# Lifetime lengthening of ZEKE states by $l$ and $m$ mixing

By a ZEKE (zero kinetic energy) state I mean a Rydberg state of high principal quantum number $n$ that has to survive a delay before a field pulse ionises it. I derive how its lifetime against decay at the core depends on $n$ in three situations: no field, a field of fixed direction, and a field whose direction keeps changing.

## Premises

I use atomic units, $\hbar=e=m_e=4\pi\varepsilon_0=1$, take the core as infinitely heavy for the electronic motion, and leave out spin. A rate $\Gamma$ refers to population, and the lifetime is $1/\Gamma$.

1. One electron moves outside a spherical, singly charged core. The $l=0$ states have a quantum defect $\mu$ and decay at the core, by autoionisation or predissociation. States with $l\ge1$ are hydrogenic and have no decay of their own. The model has no other loss.
2. The decay rate is proportional to the electron density at the core, which I take from the hydrogenic wavefunction.
3. I keep the $n^2$ states of a single shell with $n\gg1$. The shifts caused by the defect and by the field are taken to be small compared with the shell spacing $1/n^3$.
4. The electric field $\mathbf F$ is uniform over the orbit, whose radial extent is $2n^2$.
5. The decay is weak, and I compute rates to first order in it. The conditions for this are stated where they are used.
6. Excitation prepares the $l=0$ state of the shell, $|s\rangle$, at $t=0$.

## 1. The isolated low-$l$ state

The $l=0$ level with label $n'$ has energy $-1/[2(n'-\mu)^2]$. I write $\mu$ as the nearest integer plus a remainder $\delta$, with $|\delta|\le\tfrac12$, and absorb the integer into the label, so that $n'-\mu=n-\delta$. To first order in $\delta/n$, the offset from the nearest hydrogenic shell is

$$\epsilon=-\frac{1}{2(n-\delta)^2}+\frac{1}{2n^2}=-\frac{\delta}{n^3}.\tag{1}$$

The defect therefore enters through its distance from the nearest integer, and premise 3 requires $|\delta|\ll1$.

The hydrogenic density at the origin is $|\psi_{n00}(0)|^2=1/(\pi n^3)$. By premise 2 the decay rate and the field-free lifetime are

$$\Gamma_s=\frac{\Gamma_0}{n^3},\qquad \tau_0=\frac{n^3}{\Gamma_0},\tag{2}$$

where $\Gamma_0$ is a constant of the core. With energies measured from the hydrogenic shell, the effective Hamiltonian is

$$H=\mathbf F\cdot\mathbf r+\left(\epsilon-\tfrac{i}{2}\Gamma_s\right)|s\rangle\langle s|.\tag{3}$$

The Schrödinger equation then gives

$$\frac{d}{dt}\langle\psi|\psi\rangle=i\langle\psi|(H^\dagger-H)|\psi\rangle=-\Gamma_s|\langle s|\psi\rangle|^2 .$$

A normalised state thus decays at the rate $\Gamma_s w$, where $w=|\langle s|\psi\rangle|^2$ is its $s$ weight. My task is to find $w$.

## 2. The Stark manifold

I use Pauli's description of a hydrogenic shell. The shell is the product space of two commuting angular momenta $\mathbf J_1$ and $\mathbf J_2$, each of magnitude $j=(n-1)/2$. Within it, the orbital angular momentum is $\mathbf J_1+\mathbf J_2$ and the position operator is $\mathbf r=\tfrac32n(\mathbf J_1-\mathbf J_2)$. For a field of strength $F$ along the unit vector $\mathbf e$,

$$\mathbf F\cdot\mathbf r=\frac{\Omega}{2}\,\mathbf e\cdot(\mathbf J_1-\mathbf J_2),\qquad \Omega=3nF.\tag{4}$$

The eigenstates $|m_1,m_2\rangle$, quantised along $\mathbf e$, have $m=m_1+m_2$ and energy $\Omega(m_1-m_2)/2$. Those with $m=0$ are $|M,-M\rangle$ with $M=-j,\dots,j$. They form a ladder of $n$ levels at the energies $\Omega M$. Giving each level one spacing $\Omega$, I obtain a band of half-width

$$W=\frac{n\Omega}{2}=\frac32n^2F.$$

The bands of neighbouring shells touch when $2W=1/n^3$, that is, at the Inglis–Teller field $F_{\rm IT}=1/(3n^5)$. Premise 3 requires $F\ll F_{\rm IT}$.

The state $|s\rangle$ has zero orbital angular momentum, so it is the singlet of the two spins:

$$|s\rangle=\sum_{M=-j}^{j}u_M|M,-M\rangle,\qquad u_M=\frac{(-1)^{j-M}}{\sqrt n}.\tag{5}$$

Each level of the ladder has the same $s$ weight, $1/n$, and the states with $m\ne0$ have none.

## 3. The field at which the low-$l$ state joins the manifold

The band edge reaches the unperturbed $s$ level when $W=|\epsilon|$. With Eq. (1) this defines

$$F_c=\frac{2|\delta|}{3n^5},\qquad x\equiv\frac{F}{F_c}=\frac{W}{|\epsilon|}.\tag{6}$$

Since $F_c/F_{\rm IT}=2|\delta|$, a small remainder $\delta$ leaves room for fields with $F_c\ll F\ll F_{\rm IT}$.

To see what happens near $F_c$, I diagonalise the Hermitian part of Eq. (3) for $m=0$. The components $c_M$ of an eigenvector $\psi$ of energy $E$ obey

$$(E-\Omega M)\,c_M=\epsilon\,u_M\langle s|\psi\rangle .$$

I solve for $c_M$ and insert it first into $\langle s|\psi\rangle=\sum_M u_Mc_M$ and then into $\sum_M|c_M|^2=1$. The results are

$$\frac1\epsilon=\frac1n\sum_M\frac{1}{E-\Omega M},\qquad \frac1w=\frac{\epsilon^2}{n}\sum_M\frac{1}{(E-\Omega M)^2}.\tag{7}$$

Differentiating the first equation with respect to $\epsilon$ and comparing with the second gives $w=dE/d\epsilon$. The first sum falls monotonically between its poles, so one root lies in each of the $n-1$ gaps of the ladder. The remaining root lies outside the ladder, on the side given by the sign of $\epsilon$.

**The outer level.** While this root is many spacings from the band edge, I replace the sum by an integral:

$$\frac1\epsilon=\frac{1}{2W}\int_{-W}^{W}\frac{dE'}{E-E'}=\frac{1}{2W}\ln\frac{E+W}{E-W}.$$

Solving for $E$ and differentiating, I find

$$E=W\coth\frac{W}{\epsilon},\qquad w_{\rm out}=\frac{x^2}{\sinh^2x}.\tag{8}$$

The distance from the edge is $|E|-W=n\Omega/(e^{2x}-1)$, so the replacement requires $e^{2x}-1\ll n$. For small $x$ the weight is $1-x^2/3$. At $x=1$ it is 0.724, and it continues to fall as $x$ grows. The field $F_c$ is thus the scale of a smooth crossover.

**Levels near the band centre.** Here, for $n\gg1$, I extend the sums symmetrically to infinity and use the partial-fraction series of the cotangent. With $\varphi=\pi(E/\Omega-j)$,

$$\sum_M\frac1{E-\Omega M}=\frac{\pi}{\Omega}\cot\varphi,\qquad \sum_M\frac1{(E-\Omega M)^2}=\frac{\pi^2}{\Omega^2}\left(1+\cot^2\varphi\right).$$

The first of Eqs. (7) fixes $\cot\varphi=n\Omega/(\pi\epsilon)$, whose magnitude is $2x/\pi$. The second then gives

$$w_{\rm centre}=\frac1n\,\frac{1}{1+(\pi/2x)^2}.\tag{9}$$

As $F$ passes $F_c$, the outer level gives up its $s$ character and the central levels approach the weight $1/n$.

## 4. Mixing of $l$: the $n^4$ law

By completeness, the $s$ weights of the $n$ eigenstates with $m=0$ add up to 1 at any field. Their decay rates therefore add up to $\Gamma_s$: the field redistributes the decay without changing its sum. For $x\ll1$ the outer level carries nearly all of it. For $x\to\infty$ at fixed $n$, the eigenstates become the ladder states, and by Eq. (5) each carries the share $1/n$.

The decay term couples two ladder states with a matrix element of magnitude $\Gamma_s/(2n)$. First-order perturbation theory therefore requires $\Gamma_s/n\ll\Omega$. Under this condition all the components of the prepared state decay at the same rate, and

$$\Gamma_l=\frac{\Gamma_s}{n}=\frac{\Gamma_0}{n^4},\qquad \tau_l=\frac{n^4}{\Gamma_0}.\tag{10}$$

The Hamiltonian (3) commutes with the component of orbital angular momentum along $\mathbf e$. A static uniform field therefore leaves the $n(n-1)$ states with $m\ne0$ empty, even when it is the vector sum of the fields of many ions. Under premise 4, mixing of $m$ requires a field direction that changes with time.

## 5. Mixing of $m$ by a changing field

I add a model for the field of moving ions.

7. The field keeps a fixed strength $F$, and I work in the limit $x\gg1$. Its direction is redrawn suddenly, independently and isotropically, at Poisson-distributed times with mean separation $\tau_c$.
8. The phase $\theta=\Omega t$ gathered in an interval of length $t$ is independent from one interval to the next and uniform modulo $2\pi$.

Premise 8 expresses the limit $\Omega\tau_c\gg1$, with populations averaged over times longer than $1/\Omega$. For exponentially distributed intervals the mean of $\cos M\theta$ is $1/(1+M^2\Omega^2\tau_c^2)$, which tends to zero in that limit for $M\ne0$, as it does for a uniform phase.

For $x\gg1$ the remaining effect of the defect is a common shift $\epsilon/n$ of the $m=0$ ladder. The ensemble that enters each interval is isotropic, because $|s\rangle$ and the distribution of the earlier field directions are isotropic. It has no coherences between different $m$, so the common shift has no effect and I drop $\epsilon$. By premise 5 I first calculate $w$ without decay.

**The return amplitude.** By Eq. (4), one interval rotates the first spin by $\theta/2$ about $\mathbf e$ and the second by $-\theta/2$. Any sequence of intervals therefore acts as $D^j(g_1)\otimes D^j(g_2)$, where $g_1$ and $g_2$ are elements of SU(2) and $D^j$ is the spin-$j$ rotation matrix.

The singlet is unchanged when both spins undergo the same rotation. Acting on it, the propagator is thus equivalent to $D^j(g)\otimes1$, with $g=g_1g_2^{-1}$. Equation (5) gives the amplitude for being found in $|s\rangle$:

$$A_j=\frac{\chi_j(g)}{2j+1},\qquad \chi_j(g)=\operatorname{tr}D^j(g)=\sum_{M=-j}^{j}e^{-iM\vartheta}.\tag{11}$$

Here $\vartheta$ is the rotation angle of $g$, and the character $\chi_j$ is real. For a single interval $\vartheta=\theta$.

**The weight.** The Clebsch–Gordan series for two spins $j$ reads $\chi_j^2=\sum_{L=0}^{n-1}\chi_L$. Hence

$$w=A_j^2=\frac1{n^2}\sum_{L=0}^{n-1}(2L+1)\,A_L.\tag{12}$$

By Eq. (11), $A_L=\chi_L(g)/(2L+1)$ is the singlet return amplitude of an auxiliary pair of spins $L$ driven by the same rotations. Equation (12) is linear in these amplitudes, so I can average them one at a time.

**The average.** Averaged over $\mathbf e$, the propagator of the auxiliary pair for one interval commutes with joint rotations of the two spins. The singlet spans the subspace invariant under those rotations, so it is mapped to a multiple $\lambda_L$ of itself. This multiple is the mean return amplitude for one interval. The uniform phase removes every term of the character except $M=0$, which leaves

$$\lambda_L=\frac{\langle\chi_L(\theta)\rangle}{2L+1}=\frac1{2L+1}.$$

Independent intervals multiply, so $\langle A_L\rangle=\lambda_L^N$ after $N$ of them. Equation (12) becomes

$$\langle w\rangle_N=\frac1{n^2}\sum_{L=0}^{n-1}(2L+1)^{1-N}.\tag{13}$$

For $N=0$ the sum of the first $n$ odd numbers is $n^2$, and $w=1$. For $N=1$ each term equals 1, and I recover the weight $1/n$ of Section 4. For $N\to\infty$ the terms with $L\ge1$ vanish, and the weight tends to $1/n^2$.

**The final ensemble.** An isotropic ensemble is specified by the $n$ populations of $l=0,\dots,n-1$, on which one interval acts as an $n\times n$ matrix. Equation (13) displays $n$ distinct eigenvalues $\lambda_L$ of this matrix, which is its whole spectrum. The eigenvalue 1 is therefore simple. It belongs to the ensemble with equal population in all $n^2$ states, since any unitary evolution leaves that ensemble unchanged. The limit $1/n^2$ thus describes an even spread over $l$ and $m$.

**The time dependence.** At time $t$ the number of intervals is $N=K+1$, where the number of jumps $K$ has a Poisson distribution of mean $t/\tau_c$. Summing that distribution gives $\langle\lambda^K\rangle=\exp[-(1-\lambda)t/\tau_c]$, and so

$$\bar w(t)=\frac1{n^2}\sum_{L=0}^{n-1}\exp\left(-\frac{2L}{2L+1}\,\frac{t}{\tau_c}\right).\tag{14}$$

The weight falls from $1/n$ to $1/n^2$, and each transient term relaxes at a rate of at least $2/(3\tau_c)$.

## 6. The $n^5$ law

I now restore the decay. Between jumps it removes the states with $m=0$ at the rate $1/\tau_l$. It is a small perturbation of the relaxation in Eq. (14) when

$$\eta\equiv\frac{\tau_c}{\tau_l}\ll1.$$

To first order in $\eta$, the long-time decay rate is the mean rate in the stationary ensemble, $\Gamma_s/n^2$:

$$\Gamma_{lm}=\frac{\Gamma_0}{n^5},\qquad \tau_{lm}=\frac{n^5}{\Gamma_0}.\tag{15}$$

Some extra population is lost before the spread over $m$ is complete. Integrating the transient terms of Eq. (14), I obtain

$$\Delta=\Gamma_s\int_0^\infty\left(\bar w-\frac1{n^2}\right)dt=\frac{\eta}{n}\left(n-1+\frac12\sum_{L=1}^{n-1}\frac1L\right).\tag{16}$$

For large $n$ this tends to $\eta$. To first order in the decay, the surviving fraction for $\tau_c\ll t\ll\tau_{lm}$ is

$$P(t)=1-\Delta-\frac{t}{\tau_{lm}}.\tag{17}$$

Within premises 1–6, and with 7 and 8 for the last row, the three laws are:

| Field | Further conditions | States sharing the decay | Lifetime |
|---|---|---|---|
| Weak | $F\ll F_c$ | 1 | $n^3/\Gamma_0$ |
| Fixed direction | $F_c\ll F\ll F_{\rm IT}$ and $\Omega\tau_l\gg1$ | $n$ | $n^4/\Gamma_0$ |
| Changing direction | $F_c\ll F\ll F_{\rm IT}$ and $1/\Omega\ll\tau_c\ll\tau_l$ | $n^2$ | $n^5/\Gamma_0$ |

## 7. Illustration: a model of N₂ Rydberg states among ions

I take the shell $n$ = 150 of a molecule of mass $m_{\rm mol}$ = 28 amu, among singly charged ions of the same mass at a density $\rho$ = 10⁶ cm⁻³. The delay before field ionisation is 20 µs.

The model has three assumed parameters: a quantum defect $\mu$ = 1.01, so that $\delta$ = 0.01; a core constant $\Gamma_0$ = 0.001 atomic units; and a translational temperature $T$ = 2 K for both molecules and ions. The results below belong to this model and are not measured properties of N₂.

I represent the ions by a field that is assumed uniform over the orbit, as in premise 4, with the strength of the field of one ion at the Wigner–Seitz radius $a$. For $\tau_c$ I take the time needed to cover $a$ at the mean relative speed $v$ of two Maxwellian particles of equal mass. In SI units,

$$a=\left(\frac{3}{4\pi\rho}\right)^{1/3},\qquad F=\frac{e}{4\pi\varepsilon_0a^2},\qquad v=\sqrt{\frac{16k_BT}{\pi m_{\rm mol}}},\qquad \tau_c=\frac av.$$

These give $a$ = 62.0 µm, $F$ = 3.74 mV/cm, $v$ = 55.0 m/s and $\tau_c$ = 1.13 µs. I check the conditions on the field strength and the time scales in turn.

- The joining field is $F_c$ = 0.451 mV/cm, and $F_{\rm IT}$ = 22.6 mV/cm. The ion field lies between them, with $x$ = 8.3 and $F/F_{\rm IT}$ = 0.17. By Eq. (9), the central levels have 0.97 times the limiting weight $1/n$.
- The ladder spacing corresponds to the angular frequency $\Omega$ = 1.35 × 10⁷ s⁻¹. Then $\Omega\tau_l$ = 166 and $\Omega\tau_c$ = 15.3, both large compared with 1.
- The ratio $\eta$ is 0.092, so the field changes direction sooner than the $l$-mixed state decays.

Equations (2), (10) and (15) give the lifetimes:

| Situation | Lifetime |
|---|---|
| No field | $\tau_0$ = 81.6 ns |
| Static uniform field, $l$ mixed | $\tau_l$ = 12.2 µs |
| Changing uniform field, $l$ and $m$ mixed | $\tau_{lm}$ = 1.84 ms |

The delay of 20 µs amounts to 245 lifetimes of the unmixed state. In a static uniform field, in the limit of Eq. (10), the fraction $e^{-t/\tau_l}$ = 0.20 survives it. In the changing field, Eq. (16) gives an initial loss $\Delta$ = 0.093, the slow decay removes a further 0.011, and Eq. (17) leaves a fraction 0.90 of the molecules to be ionised by the pulse.

Without a field the population is gone within a microsecond, while the curves for the static and the changing field stay together until about $\tau_c$ = 1.13 µs and then part, as mixing of $m$ slows the decay. I plot the surviving fraction up to the end of the 20 µs delay, for $n$ = 150 and the parameters above. The curves are $e^{-t/\tau_0}$, $e^{-t/\tau_l}$ and the first-order result $1-\Gamma_s\int_0^t\bar w\,dt'$, with $\bar w$ from Eq. (14), which reduces to Eq. (17) for $t\gg\tau_c$.

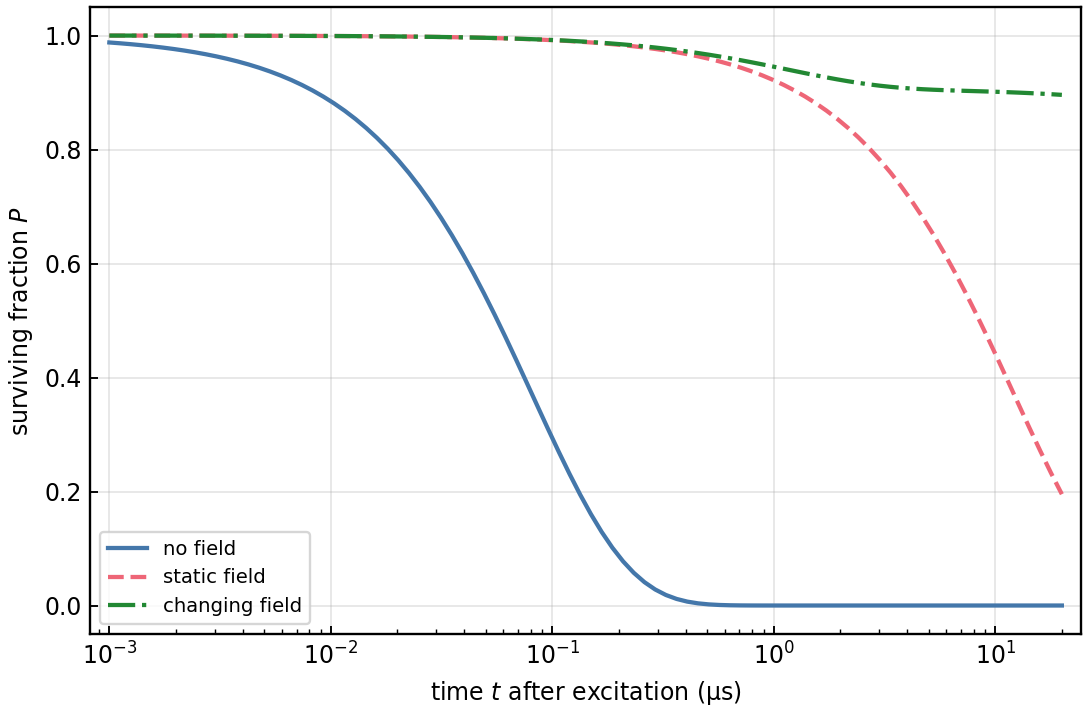

